# Couplings of a cubic eight-vertex cluster from its σ levels

## Model and data

Eight equivalent atoms lie in the directions $\hat{\mathbf r}=(x,y,z)=(s_1,s_2,s_3)/\sqrt3$, with $s_a=\pm1$. The point group is $O_h$ and the site group is $C_{3v}$. Each atom carries one real radial (σ) orbital $\phi_i$, phased so that $O_h$ permutes the orbitals without changes of sign.

Premises: the orbitals are orthonormal, the electrons are independent, and the Hamiltonian $H$ is real, spin-free and invariant under $O_h$. Symmetry leaves a site energy $H_{ii}=\alpha$ and three couplings, classed by the angle $\omega$ that a pair subtends at the centre.

| Pair | Signs reversed | Number of pairs | $\cos\omega$ | $H_{ij}$ |
|---|---|---|---|---|
| edge | 1 | 12 | $1/3$ | $\beta$ |
| face diagonal | 2 | 12 | $-1/3$ | $\gamma$ |
| body diagonal | 3 | 4 | $-1$ | $\delta$ |

The following levels are made for the exercise and rounded to two decimals.

| Level | Energy (eV) | Orbital degeneracy | Parity |
|---|---|---|---|
| $\varepsilon_0$ | $-8.94$ | 1 | g |
| $\varepsilon_1$ | $-6.17$ | 3 | u |
| $\varepsilon_2$ | $-3.96$ | 3 | g |
| $\varepsilon_3$ | $-2.39$ | 1 | u |

Each value has an independent error of zero mean and standard deviation $u=0.04$ eV, rounding included. All four share a further, independent error in the energy zero, of standard deviation $\tau=0.10$ eV.

**Problem.** Infer $\alpha,\beta,\gamma,\delta$ with their errors. Decide which couplings the data require, and find the closed-shell electron counts.

## Tensor surface harmonic energies

For σ orbitals the surface harmonics are the scalar functions $Y_{LM}$, orthonormal on the sphere. The sets $L=0,1,2,3$ are called S, P, D, F. On $n$ vertices define the cluster orbitals and their norm-weighted mean energy:

$$\psi_{LM}=\sum_i Y_{LM}(\hat{\mathbf r}_i)\,\phi_i,\qquad E_L=\frac{\sum_M\langle\psi_{LM}|H|\psi_{LM}\rangle}{\sum_M\langle\psi_{LM}|\psi_{LM}\rangle}.$$

The addition theorem reads

$$\sum_M Y_{LM}^*(\hat{\mathbf r}_i)Y_{LM}(\hat{\mathbf r}_j)=\frac{2L+1}{4\pi}P_L(\cos\omega_{ij}).$$

Since $P_L(1)=1$, the denominator is $n(2L+1)/4\pi$, and

$$E_L=\frac1n\sum_{i,j}H_{ij}P_L(\cos\omega_{ij}).\tag{1}$$

Each pair occurs twice in the sum. With coupling confined to $e$ equivalent edges,

$$E_L=\alpha+\frac{2e}{n}\,\beta\,P_L(\cos\omega).\tag{2}$$

Each further class of pairs adds a like term. For the cube,

$$E_L=\alpha+3\beta P_L(\tfrac13)+3\gamma P_L(-\tfrac13)+(-1)^L\delta.\tag{3}$$

## When the mean is a level

The σ orbitals span the representation $\Gamma_\sigma$ induced from the totally symmetric representation of the site group. By Frobenius reciprocity, an irreducible representation of $O_h$ with character $\chi$ occurs

$$\tfrac16\left[\chi(E)+2\chi(C_3)+3\chi(\sigma_d)\right]$$

times. These three characters are $(1,1,1)$ for $A_{1g}$ and $A_{2u}$, and $(3,0,1)$ for $T_{1u}$ and $T_{2g}$. Each occurs once, which exhausts the eight dimensions:

$$\Gamma_\sigma=A_{1g}\oplus T_{1u}\oplus T_{2g}\oplus A_{2u}.$$

Degeneracy and parity assign these, in order, to $\varepsilon_0,\dots,\varepsilon_3$.

Sampling a function at the vertices commutes with the group. The span of the $\psi_{LM}$ therefore consists of species common to $\Gamma_\sigma$ and to the representation subduced from $L$.

**Criterion.** If there is a single common species, and it occurs once in $\Gamma_\sigma$, Schur's lemma makes $H$ a multiple of the identity on that span. Then $E_L$ is an eigenvalue.

| Set | Subduced to $O_h$ | Common with $\Gamma_\sigma$ |
|---|---|---|
| S | $A_{1g}$ | $A_{1g}$ |
| P | $T_{1u}$ | $T_{1u}$ |
| D | $E_g\oplus T_{2g}$ | $T_{2g}$ |
| F | $A_{2u}\oplus T_{1u}\oplus T_{2u}$ | $A_{2u}$, $T_{1u}$ |

Thus $E_0=\varepsilon_0$, $E_1=\varepsilon_1$ and $E_2=\varepsilon_2$. The $E_g$ functions, such as $x^2-y^2$, vanish at every vertex.

F fails the criterion. Its $T_{1u}$ member $z(5z^2-3)$ equals $-\tfrac43z$ at the vertices and repeats a P orbital. Its $A_{2u}$ member $xyz$ has coefficients proportional to $s_1s_2s_3$, which change by $(-1)^d$ when $d$ signs are reversed. Hence

$$\varepsilon_3=\alpha-3\beta+3\gamma-\delta.$$

At the four cosines $1,\tfrac13,-\tfrac13,-1$, belonging to $d=0,1,2,3$, substitution gives $P_3(\cos\omega)=\tfrac49\cos\omega+\tfrac59(-1)^d$. Equation (1) then yields

$$E_3=\tfrac49\varepsilon_1+\tfrac59\varepsilon_3.\tag{4}$$

For the data this mean is $-4.07$ eV, below even $\varepsilon_2$. It cannot stand for the top level.

## Inversion

Use (3) for S, P and D, with $P_2(\pm\tfrac13)=-\tfrac13$, and the $A_{2u}$ eigenvalue for the fourth level:

$$\begin{pmatrix}\varepsilon_0\\\varepsilon_1\\\varepsilon_2\\\varepsilon_3\end{pmatrix}=\begin{pmatrix}1&3&3&1\\1&1&-1&-1\\1&-1&-1&1\\1&-3&3&-1\end{pmatrix}\begin{pmatrix}\alpha\\\beta\\\gamma\\\delta\end{pmatrix}.$$

Call this matrix $K$. Multiplication shows $K^2=8I$, so $K^{-1}=K/8$:

$$\begin{aligned}\alpha&=(\varepsilon_0+3\varepsilon_1+3\varepsilon_2+\varepsilon_3)/8,\\ \beta&=(\varepsilon_0+\varepsilon_1-\varepsilon_2-\varepsilon_3)/8,\\ \gamma&=(\varepsilon_0-\varepsilon_1-\varepsilon_2+\varepsilon_3)/8,\\ \delta&=(\varepsilon_0-3\varepsilon_1+3\varepsilon_2-\varepsilon_3)/8.\end{aligned}\tag{5}$$

Reversing the order of the four levels preserves the degeneracies and changes the signs of $\beta$ and $\delta$. The parity labels are therefore needed to fix the sign of $\beta$.

## Propagation of errors

The data have covariance $C_\varepsilon=u^2I+\tau^2\mathbf v\mathbf v^{\mathsf T}$, with $\mathbf v=(1,1,1,1)^{\mathsf T}$. Equation (5) is linear, so the parameters have covariance $C=KC_\varepsilon K^{\mathsf T}/64$. Since $K\mathbf v/8=(1,0,0,0)^{\mathsf T}$, the error in the energy zero enters $\alpha$ and cancels from the couplings. In the order $\alpha,\beta,\gamma,\delta$,

$$C=\frac{u^2}{16}\begin{pmatrix}5&0&-1&0\\0&1&0&-1\\-1&0&1&0\\0&-1&0&5\end{pmatrix}+\tau^2\,\mathrm{diag}(1,0,0,0).$$

| Parameter | Value (eV) | Standard deviation | Its value (eV) |
|---|---|---|---|
| $\alpha$ | $-5.215$ | $\sqrt{5u^2/16+\tau^2}$ | $0.102$ |
| $\beta$ | $-1.095$ | $u_\beta=u/4$ | $0.010$ |
| $\gamma$ | $-0.150$ | $u_\gamma=u/4$ | $0.010$ |
| $\delta$ | $0.010$ | $u_\delta=\sqrt5\,u/4$ | $0.022$ |

The errors of $\beta$ and $\delta$ have correlation coefficient $-1/\sqrt5$.

## Which couplings are required

Fit reduced models by least squares, with $\chi^2$ the sum of squared residuals divided by $u^2$. The free parameter $\alpha$ absorbs the common offset. For a correct model the expectation of $\chi^2$ is the number of data minus the number of parameters.

**No body-diagonal coupling.** With $\delta=0$ the residual lies along $(1,-3,3,-1)$, which is orthogonal to the first three columns of $K$. By (5), the projection of the data on the corresponding unit vector is $8\delta/\sqrt{20}$. So

$$\chi^2=(\delta/u_\delta)^2=0.20,$$

against an expectation of 1. The data are consistent with $\delta=0$.

The $\beta$ column of $K$ is orthogonal to the $\alpha$ and $\gamma$ columns, so the refitted edge coupling is

$$\hat\beta=\frac{3\varepsilon_0+\varepsilon_1-\varepsilon_2-3\varepsilon_3}{20}=\beta+\frac\delta5=-1.093\ \text{eV}.$$

Its standard deviation is $u/\sqrt{20}=0.009$ eV. The estimates of $\alpha$ and $\gamma$ are unchanged and are uncorrelated with $\hat\beta$.

**Edge coupling alone.** Setting $\gamma=0$ as well adds the orthogonal residual direction $(1,-1,-1,1)$. Then

$$\chi^2=(\gamma/u_\gamma)^2+(\delta/u_\delta)^2=225.2,$$

against an expectation of 2. The face-diagonal coupling is required: it lies more than ten standard deviations from zero.

## Bias from reading the top level as F

Suppose (3) were used for all four levels. By (4), this amounts to replacing $\varepsilon_3$ in (5) by $(9\varepsilon_3-4\varepsilon_1)/5$. The parameters $(\alpha,\beta,\gamma,\delta)$ then shift by $(-\Delta,\Delta,-\Delta,\Delta)$, where

$$\Delta=\frac{\varepsilon_1-\varepsilon_3}{10}=\frac25(\beta-\gamma)=-0.378\ \text{eV}.$$

The magnitude of this bias is $38$ times $u_\beta$. It reverses the sign of $\gamma$ and produces a spurious $\delta=-0.368$ eV. Four parameters still reproduce four data, so no residual reveals the misassignment.

## Shell closings

A complete set $L$ holds $2(2L+1)$ electrons. Complete S, P and D shells, filled in that order, close at 2, 8 and 18. The count 18 needs all five D orbitals to survive sampling.

- **Icosahedron.** Here $\Gamma_\sigma=A_g\oplus T_{1u}\oplus H_g\oplus T_{2u}$, and S, P, D subduce to the first three species, so the criterion holds. With edge coupling alone, $2e/n=5$ and $\cos\omega=1/\sqrt5$ in (2) give $\alpha+5\beta$, $\alpha+\sqrt5\beta$ and $\alpha-\beta$. The trace of $H$ puts $T_{2u}$ at $\alpha-\sqrt5\beta$. For $\beta<0$ the first closings are 2, 8, 18.
- **Octahedron.** Here $\Gamma_\sigma=A_{1g}\oplus T_{1u}\oplus E_g$, and the criterion again holds for S, P, D. With $2e/n=4$ and $\cos\omega=0$, (2) gives $\alpha+4\beta$, $\alpha$ and $\alpha-2\beta$. For $\beta<0$ the closings are 2, 8, 12.
- **Cube.** D retains its three $T_{2g}$ orbitals. The given level order closes shells at **2, 8, 14 and 16** electrons.

For the cube with $\delta=0$, the gap above the 14-electron closing is

$$\varepsilon_3-\varepsilon_2=-2\hat\beta+4\gamma=1.586\ \text{eV}.$$

Its variance is $4u^2/20+16u^2/16=6u^2/5$, a standard deviation of $0.044$ eV. The direct difference of the two data is $1.57$ eV, with the larger standard deviation $\sqrt2\,u=0.057$ eV.

The face-diagonal coupling $\gamma$ is varied in the plot of the cube's four levels, with $\alpha=-5.215$ eV, $\beta=\hat\beta=-1.093$ eV and $\delta=0$ held fixed and the data placed at the fitted $\gamma=-0.150$ eV. The levels are equally spaced at $\gamma=0$, while a negative $\gamma$ widens the lowest gap and narrows the highest, as the data require. The level order, and with it the closings at 2, 8, 14 and 16 electrons, holds between the two crossings, for $|\gamma|<|\hat\beta|/2=0.55$ eV.

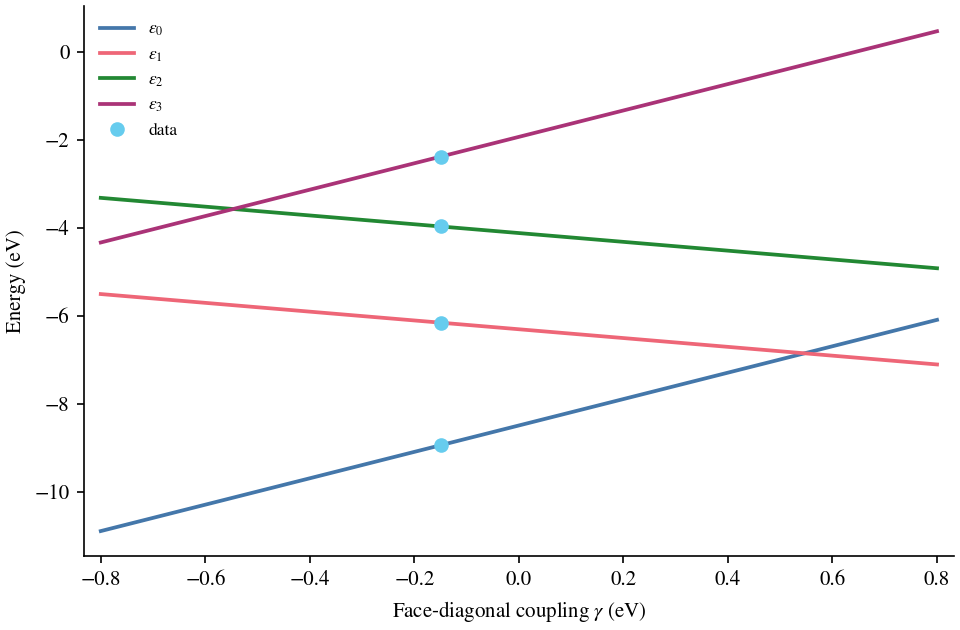

